\subsection*{Premises and dimensionless groups}

\textbf{Lecturer.} Take two identical electrode walls of a capacitor array, of height $L$ and thickness $b$, clamped at the base, free at the top and separated by a gap $g$. They are long in the third direction, so forces are counted per unit length. A liquid of surface tension $\gamma$ fills the gap, and the outer faces are dry. The meniscus meets each wall at its tip, at a contact angle $\theta$ measured through the liquid, with $0\le\theta\le90^\circ$. The liquid is at rest and gravity is left out. The walls are linearly elastic and slender, $b\ll L$ and $g\ll L$, and they bend as mirror images, with small slopes, under the loads normal to their faces. Shear deformation, axial loads, surface stress of the solid and direct forces between the walls are left out of the model. We want the greatest height at which the walls stay apart.

\textbf{Student.} Each wall is a cantilever, so I would describe it by Young's modulus.

\textbf{Lecturer.} A long wall is in plane strain: it does not stretch along its length. Take a cubic crystal with its cube axes along the height $x$, the length $y$ and the thickness $z$. The strain $e_{yy}$ vanishes, and thin-plate bending sets the stress $\sigma_{zz}=C_{12}e_{xx}+C_{11}e_{zz}$ to zero. Then $\sigma_{xx}=C_{11}e_{xx}+C_{12}e_{zz}=E'e_{xx}$, and the modulus and bending stiffness are
\begin{equation}
E'=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad D=\frac{E'b^3}{12}.
\label{eq:D}
\end{equation}
For an isotropic solid with Young's modulus $E$ and Poisson ratio $\nu$ this is $E'=E/(1-\nu^2)$.

\textbf{Student.} Then can dimensional analysis give the height without further mechanics?

\textbf{Lecturer.} It reduces the problem. Thickness and modulus enter the bending through $D$, which is an energy, while $\gamma$ is an energy per area. The four quantities $L$, $g$, $D$, $\gamma$ contain two independent dimensions and so form two groups, which I choose as
\begin{equation}
A=\frac{L}{g},\qquad N=\frac{D}{2\gamma g^2}=\frac{E'b^3}{24\gamma g^2}.
\label{eq:groups}
\end{equation}
The critical height must have the form $L_c=g\,A_c(N,\theta)$. Any function $A_c$ is dimensionally allowed, so the exponents have to come from the force balance.

\subsection*{The lumped model}

\textbf{Lecturer.} Count the deflection $w(x)$ positive into the gap. Let $P$ be the suction, the outside pressure minus the liquid pressure, and let $F$ be an inward force per unit length at the tip. The bending equation $Dw''''=P$, with $w(0)=w'(0)=0$, $w''(L)=0$ and $Dw'''(L)=-F$, has the solution
\begin{equation}
w=\frac{Px^2(6L^2-4Lx+x^2)}{24D}+\frac{Fx^2(3L-x)}{6D}.
\end{equation}
The tip deflection and tip slope are
\begin{equation}
\delta=\frac{PL^4}{8D}+\frac{FL^3}{3D},\qquad
\varphi=\frac{PL^3}{6D}+\frac{FL^2}{2D}.
\label{eq:tip}
\end{equation}
The lumped model sets $F=0$ and treats the walls as vertical where the meniscus meets them. The Young--Laplace law then gives $P=2\gamma\cos\theta/(g-2\delta)$.

\textbf{Student.} The gap is wider near the base than at the tip. Why should the tip gap set the load everywhere?

\textbf{Lecturer.} A liquid at rest without gravity has a uniform pressure. That pressure is fixed by the curvature of the meniscus, and the meniscus spans the tip gap. With the closed fraction of the gap $u=2\delta/g$, the first of equations \eqref{eq:tip} becomes
\begin{equation}
u(1-u)=\frac{\Lambda}{4},\qquad
\Lambda=\frac{2\gamma L^4\cos\theta}{Dg^2}=\frac{A^4\cos\theta}{N}.
\label{eq:lumped}
\end{equation}
The roots are $u_\pm=\tfrac12(1\pm\sqrt{1-\Lambda})$. To test them at fixed $\theta$, take the net restoring load, which is proportional to $u-\Lambda/[4(1-u)]$. Its derivative with respect to $u$ at an equilibrium is $(1-2u)/(1-u)$. The lower root is therefore stable and the upper root unstable. They merge at $\Lambda=1$ and $u=1/2$, and for $\Lambda>1$ the suction exceeds the elastic load at every opening. The walls stay apart if
\begin{equation}
L^4<L_0^4=\frac{E'b^3g^2}{24\gamma\cos\theta},
\label{eq:L0}
\end{equation}
and pull-in begins when each tip has moved by $g/4$.

\textbf{Student.} Half the gap is still open then. Why is that already the end?

\textbf{Lecturer.} The elastic load grows linearly with $u$, while the suction grows as $1/(1-u)$, and at $u=1/2$ their slopes are equal. You can follow the approach in the two limits of $\Lambda$. For a small load,
\begin{equation}
u_-=\frac{\Lambda}{4}+\frac{\Lambda^2}{16}+O(\Lambda^3).
\end{equation}
The first term is the bending under the suction of the undeformed gap, and the second is the feedback from the narrowing. Close to the threshold, $\Lambda=(L/L_0)^4$ gives $1-\Lambda\simeq4(1-L/L_0)$, so
\begin{equation}
\delta\simeq\frac g4-\frac g2\sqrt{1-\frac{L}{L_0}}.
\end{equation}
The deflection stays finite, but its derivative with respect to the height diverges.

\textbf{Student.} You hold the angle fixed. Suppose the liquid evaporates while the contact lines stay pinned at the top edges, so that the angle changes.

\textbf{Lecturer.} Let them stay pinned until the variable angle $\theta_a$ has fallen from $90^\circ$ to $\theta$, and let them recede from then on. While they are pinned, the balance reads $\Lambda\cos\theta_a/\cos\theta=4u(1-u)$, and the right side cannot exceed 1. If $\Lambda<1$, the angle reaches $\theta$ at $u_-$ and the lines recede. The wetted height then replaces $L$, which lowers $\Lambda$. If $\Lambda>1$, then $\cos\theta_a<\cos\theta$ at every opening, and the lines cannot recede while the walls are apart. The same threshold separates the two cases.

\subsection*{Line force and tilt}

\textbf{Student.} I still distrust equation \eqref{eq:L0}. It diverges at $\theta=90^\circ$, so a wall of any height would survive there.

\textbf{Lecturer.} The lumped model omits two terms that remain at that angle. First, the surface tension pulls on the tip along the meniscus, with a component $F=\gamma\sin\theta$ normal to the wall and directed into the gap. Second, the tip leans inward by $\varphi$, so the meniscus leaves it at the angle $\theta-\varphi$ from the downward vertical. A circular arc of radius $\gamma/P$ spanning the tip gap then requires
\begin{equation}
P\,(g-2\delta)=2\gamma\cos(\theta-\varphi)\simeq2\gamma(\cos\theta+\varphi\sin\theta).
\label{eq:meniscus}
\end{equation}
Since $1-\cos\varphi\le\varphi^2/2$ and $\varphi-\sin\varphi\le\varphi^3/6$, the linear form is too large by at most the fraction $\varphi^2/2$ of itself. I adopt it from here on.

Both new terms contain $\gamma\sin\theta$, so define a second load number,
\begin{equation}
M=\frac{2\gamma L^3\sin\theta}{Dg}=\frac{A^3\sin\theta}{N},\qquad
\frac{M}{\Lambda}=\frac gL\tan\theta .
\label{eq:M}
\end{equation}
Equations \eqref{eq:tip} now give
\begin{equation}
\frac{PL^4}{4Dg}=u-\frac M3,\qquad
\varphi=\frac gL\left(\frac{2u}{3}+\frac{M}{36}\right).
\label{eq:Pphi}
\end{equation}
Multiply equation \eqref{eq:meniscus} by $L^4/(4Dg^2)$ and insert these:
\begin{equation}
\left(u-\frac M3\right)(1-u)=\frac\Lambda4+\frac M4\left(\frac{2u}{3}+\frac{M}{36}\right).
\label{eq:balance}
\end{equation}
The line force appears on the left and the tilt on the right. Collecting powers of $u$,
\begin{equation}
u^2-\left(1+\frac M6\right)u+\frac\Lambda4+\frac M3+\frac{M^2}{144}=0 .
\end{equation}
The terms in $M^2$ cancel in the discriminant, which is $1-\Lambda-M$. The branch that starts from the undeflected wall is
\begin{equation}
u=\frac12\left(1+\frac M6-\sqrt{1-\Lambda-M}\right).
\label{eq:u}
\end{equation}
It ends at $\Lambda+M=1$, that is, at
\begin{equation}
A_c^4\cos\theta+A_c^3\sin\theta=N .
\label{eq:crit}
\end{equation}
The left side increases with $A_c$ from zero without bound, so there is one positive root. This is the function that dimensional analysis left open, and it is finite at $90^\circ$.

\textbf{Student.} Is the tilt worth keeping? The slopes are small by your own premise.

\textbf{Lecturer.} The product $\varphi\sin\theta$ competes with $\cos\theta$, which can be small too. To first order in $M$ the threshold follows from equation \eqref{eq:balance} at $u=1/2$, because $u(1-u)$ is stationary there. This gives $\Lambda=1-\tfrac23M-\tfrac13M$. The line force supplies two thirds of the shift and the tilt one third.

\textbf{Student.} And what becomes of the quarter gap?

\textbf{Lecturer.} Write $M_c$ for the value of $M$ at the threshold, which runs from 0 at $\theta=0$ to 1 at $90^\circ$. Equations \eqref{eq:u} and \eqref{eq:Pphi} give
\begin{equation}
\delta_c=\frac g4\left(1+\frac{M_c}{6}\right),\qquad
\varphi_c=\frac{g}{L_c}\,\frac{4+M_c}{12}.
\label{eq:dc}
\end{equation}
The critical deflection thus lies between $g/4$ and $7g/24$, and $g\ll L_c$ ensures a small slope. Near the threshold $1-\Lambda-M\simeq(4-M_c)(1-L/L_c)$, so the square-root approach survives:
\begin{equation}
\delta\simeq\delta_c-\frac g4\sqrt{(4-M_c)\left(1-\frac{L}{L_c}\right)} .
\end{equation}
For small loads, expansion of equation \eqref{eq:u} to second order gives
\begin{equation}
u\simeq\frac\Lambda4+\frac M3+\frac{(\Lambda+M)^2}{16}.
\label{eq:small}
\end{equation}
The two linear terms are equal at $L=\tfrac43g\tan\theta$. Below that height the line-force term, proportional to $L^3$, is the larger, and above it the suction term, proportional to $L^4$.

\subsection*{Two regimes and their crossover}

\textbf{Student.} Then when may I use the lumped height at all?

\textbf{Lecturer.} Let $L_1$ be the height at which $M=1$. The threshold condition becomes
\begin{equation}
\left(\frac{L_c}{L_0}\right)^4+\left(\frac{L_c}{L_1}\right)^3=1,\qquad
L_1^3=\frac{E'b^3g}{24\gamma\sin\theta}.
\label{eq:two}
\end{equation}
A single parameter compares the two heights:
\begin{equation}
\varepsilon=\frac{g\tan\theta}{L_0}=\left(\frac{L_0}{L_1}\right)^3
=\left(\frac{\sin^4\theta}{N\cos^3\theta}\right)^{1/4}.
\label{eq:eps}
\end{equation}
Call $\varepsilon\ll1$ the suction regime. With $Y=L_c/L_0$ we have $Y^4+\varepsilon Y^3=1$. Inserting $Y=1+a_1\varepsilon+a_2\varepsilon^2$ gives $4a_1+1=0$ and $4a_2+6a_1^2+3a_1=0$, so
\begin{equation}
L_c=L_0\left(1-\frac\varepsilon4+\frac{3\varepsilon^2}{32}+O(\varepsilon^3)\right).
\label{eq:suction}
\end{equation}
The lumped height is the leading term, and the first correction shortens it by $\tfrac14g\tan\theta$, whatever the stiffness of the wall.

Call $\varepsilon\gg1$ the line-force regime. With $Z=L_c/L_1$ and $\eta=(L_1/g)\cot\theta=\varepsilon^{-4/3}$ we have $Z^3+\eta Z^4=1$. Inserting $Z=1+c_1\eta+c_2\eta^2$ gives $3c_1+1=0$ and $3c_2+3c_1^2+4c_1=0$, so
\begin{equation}
L_c=L_1\left(1-\frac\eta3+\frac{\eta^2}{3}+O(\eta^3)\right).
\label{eq:line}
\end{equation}

\textbf{Student.} Both series need a small parameter. What if I take the smaller of $L_0$ and $L_1$ and ignore the rest?

\textbf{Lecturer.} You overestimate the height by a bounded factor. Neither term of equation \eqref{eq:two} can exceed 1, so $L_c$ cannot exceed the smaller height. Replacing both denominators by that smaller height cannot lower the left side, so $L_c$ is at least $Y_\times$ times it, where $Y_\times^4+Y_\times^3=1$ and $Y_\times=0.819$. The lower bound is reached at the crossover $\varepsilon=1$, where $L_0=L_1$ and
\begin{equation}
N\cos^3\theta=\sin^4\theta .
\label{eq:cross}
\end{equation}
To solve for the angle, put $\chi=\pi/2-\theta$ in radians. The condition reads $\sin\chi/\cos^{4/3}\chi=N^{-1/3}$, and its left side is $\chi+\chi^3/2+\dots$, so for large $N$
\begin{equation}
\chi_\times\simeq N^{-1/3}-\frac{1}{2N}.
\end{equation}
A stiffer wall confines the line-force regime to a narrower range of angles below $90^\circ$.

\textbf{Student.} At least a larger contact angle must help at every angle.

\textbf{Lecturer.} It does not help near zero, where $\sin\theta$ grows linearly and $\cos\theta$ falls quadratically. Differentiating equation \eqref{eq:crit} shows that $dA_c/d\theta$ has the sign of $A_c\sin\theta-\cos\theta$. This expression is negative at $\theta=0$ and increases wherever it vanishes, so there is a single minimum $A_m$, at the angle $\theta_m$ given by
\begin{equation}
\tan\theta_m=\frac1{A_m},\qquad A_m^3\sqrt{1+A_m^2}=N .
\end{equation}
For large $N$ this gives $\theta_m\simeq N^{-1/4}$ and $A_m\simeq N^{1/4}-\tfrac18N^{-1/4}$. The ends of the range have $A_c=N^{1/4}$ at $\theta=0$ and $A_c=N^{1/3}$ at $90^\circ$. For $N>1$, raising the angle from zero within our range can therefore increase the height by at most the factor $N^{1/12}$.

\subsection*{Scaling with thickness, gap and tension}

\textbf{Student.} With two competing powers of $L$, is there still a scaling law?

\textbf{Lecturer.} There is a local one. Differentiate $\Lambda+M=1$ at fixed $\theta$, using $\Lambda\propto\gamma L^4/(E'b^3g^2)$ and $M\propto\gamma L^3/(E'b^3g)$:
\begin{equation}
(4-M_c)\,d\ln L_c=3\,d\ln b+(2-M_c)\,d\ln g+d\ln\frac{E'}{\gamma}.
\label{eq:local}
\end{equation}
The suction regime is $M_c\to0$ and the line-force regime is $M_c\to1$, so the exponents of $L_c$ are these:

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity varied & General & Suction & Line force\\
\hline
$b$ & $3/(4-M_c)$ & $3/4$ & $1$\\
$g$ & $(2-M_c)/(4-M_c)$ & $1/2$ & $1/3$\\
$E'/\gamma$ & $1/(4-M_c)$ & $1/4$ & $1/3$\\
$b$ and $g$ together & $(5-M_c)/(4-M_c)$ & $5/4$ & $4/3$\\
\hline
\end{tabular}
\end{center}

Equation \eqref{eq:eps} gives $\varepsilon\propto g^{1/2}b^{-3/4}(\gamma/E')^{1/4}$. Thick walls, narrow gaps and low tension thus lead towards the suction regime, and the opposite changes towards the line-force regime. From a design with a given $\varepsilon$, changing one quantity at a time reaches the crossover at
\begin{equation}
b_\times=b\,\varepsilon^{4/3},\qquad g_\times=\frac{g}{\varepsilon^{2}},\qquad
\gamma_\times=\frac{\gamma}{\varepsilon^{4}}.
\label{eq:crossvals}
\end{equation}

\textbf{Student.} So I could reach either regime at any intermediate angle by changing the dimensions?

\textbf{Lecturer.} You could reach the suction regime, but the premises restrict the line-force regime. By equation \eqref{eq:M}, $M>\Lambda$ means $L/g<\tan\theta$. Together with $g\ll L$, the line-force regime therefore requires $\tan\theta\gg1$. In the other direction, enlarging $b$ and $g$ together by a factor $s$ gives $\varepsilon\propto s^{-1/4}$, while $L_0/b$ and $L_0/g$ both grow as $s^{1/4}$ by equation \eqref{eq:L0}. Within the model, this leads to the suction regime at any $\theta<90^\circ$ and keeps the walls slender.

\textbf{Student.} In an array the pitch $p=b+g$ is fixed, so a thicker wall costs gap. Which division gives the tallest wall?

\textbf{Lecturer.} Put $dg=-db$ and $dL_c=0$ in equation \eqref{eq:local}. Then $3/b=(2-M_c)/g$, or
\begin{equation}
\frac bp=\frac{3}{5-M_c},
\label{eq:opt}
\end{equation}
with $M_c$ evaluated at that optimum. The wall should take $3/5$ of the pitch in the suction regime and $3/4$ in the line-force regime. Its two faces provide an electrode area $2L_c/p$ per unit footprint. When $b$ and $g$ shrink together, the last row of the table makes this ratio fall with the pitch, with an exponent between $1/4$ and $1/3$.

\subsection*{Silicon walls after silylation}

\textbf{Student.} Where does a silylated silicon wall rinsed in water lie among these regimes?

\textbf{Lecturer.} Let the silylation enter through the contact angle alone, given as $\theta=85^\circ$, and take $b=20$ nm and $g=20$ nm. Represent the water by a model liquid with an assumed tension of 0.07 N/m, so that the results belong to this model. The compiled elastic constants of silicon (Oses 2018) are $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa. Equations \eqref{eq:D} and \eqref{eq:groups} give $E'=141$ GPa and $N=1678$.

The two limiting heights are $L_0=236$ nm and $L_1=238$ nm, so $\varepsilon=0.970$ and the design lies close to the crossover. Equation \eqref{eq:cross} puts that crossover at $85.2^\circ$. At the given angle, equation \eqref{eq:crossvals} puts it at a thickness of 19.2 nm, a gap of 21.2 nm or a tension of 0.0790 N/m.

The root of equation \eqref{eq:crit} is $L_c=194$ nm, with $M_c=0.541$. The lumped height exceeds it by 21 per cent. At the threshold each tip has moved by 5.45 nm, compared with the lumped 5 nm, and the suction is 1.94 MPa. The slenderness is $L_c/b=9.70$. The tip slope is 0.0390 rad, so the linearisation in equation \eqref{eq:meniscus} changes its right side by at most 0.076 per cent.

\textbf{Student.} How much of that difference remains at other angles?

\textbf{Lecturer.} With the same walls and the same tension, the heights are as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\theta$ & $L_0$ (nm) & $L_1$ (nm) & $L_c$ (nm) & $M_c$\\
\hline
$0^\circ$ & 128 & $\infty$ & 128 & 0\\
$60^\circ$ & 152 & 249 & 144 & 0.194\\
$80^\circ$ & 198 & 239 & 175 & 0.393\\
$85^\circ$ & 236 & 238 & 194 & 0.541\\
$89^\circ$ & 352 & 238 & 224 & 0.837\\
$90^\circ$ & $\infty$ & 238 & 238 & 1\\
\hline
\end{tabular}
\end{center}

At $60^\circ$ the series \eqref{eq:suction} gives 144.3 nm, against the root 144.3 nm. At $89^\circ$ the series \eqref{eq:line} gives 224.7 nm, against 223.9 nm. The minimum lies at $8.9^\circ$, where the height is 0.39 nm below its value for complete wetting.

The critical height stays below both limiting heights: it follows $L_0$ at the smaller angles, but approaches the finite $L_1$ as $L_0$ diverges towards a right angle. The plot shows the three heights against $\theta$ for $b=20$ nm, $g=20$ nm and $\gamma=0.07$ N/m. The curves of $L_0$ and $L_1$ cross at $85.2^\circ$, where $L_c$ is only 0.819 times either of them.

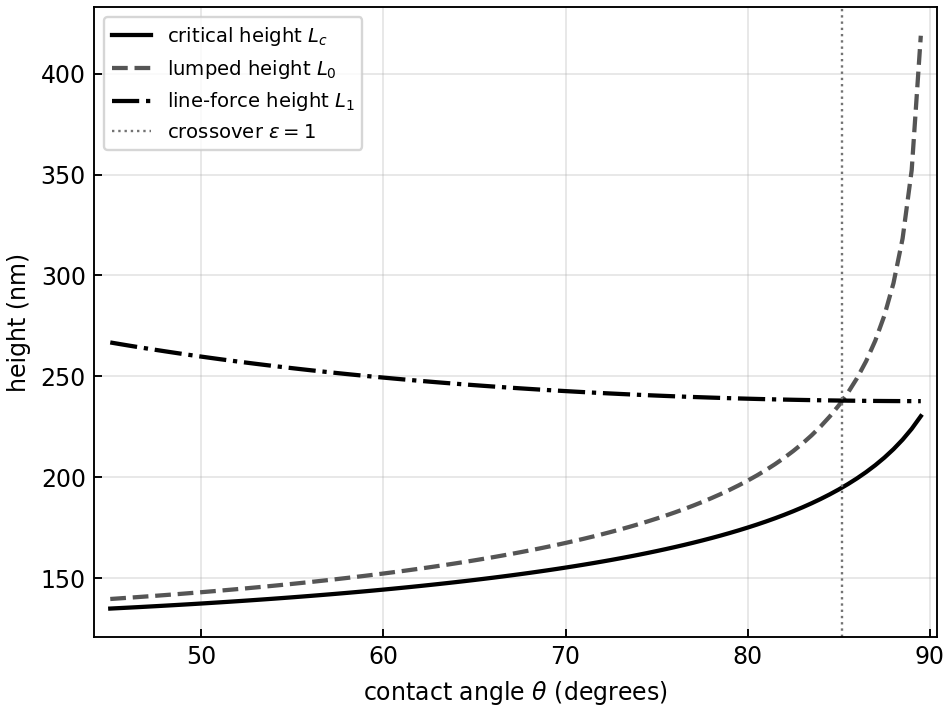

Raising the angle from zero to $85^\circ$ gains a factor 1.51 in height, whereas the lumped model predicts 1.84. The greatest gain within our range is $N^{1/12}=1.86$.

\textbf{Student.} Does the difference change the verdict on a particular wall?

\textbf{Lecturer.} A wall of height 220 nm has $\Lambda=0.760$ and passes the lumped test. It also has $M=0.790$, so $\Lambda+M>1$ and it is pulled in. A wall of height 150 nm stands in both models, but its tip moves by 1.38 nm according to equation \eqref{eq:u} and by 0.429 nm in the lumped model. The linear terms of equation \eqref{eq:small} would be equal at a height of 305 nm. That exceeds $L_c$, so the line-force term is the larger of the two for every standing wall of this design.

\textbf{Student.} And if I change the dimensions instead of the surface?

\textbf{Lecturer.} The local exponents here are 0.867 for the thickness, 0.422 for the gap and 0.289 for $E'/\gamma$. At the same pitch of 40 nm, solving equations \eqref{eq:crit} and \eqref{eq:opt} together gives $b=26.3$ nm and $g=13.7$ nm, and raises the critical height to 208 nm. Halving both dimensions of the original design instead lowers the critical height to 79.2 nm, and the electrode area per unit footprint falls from 9.70 to 7.92.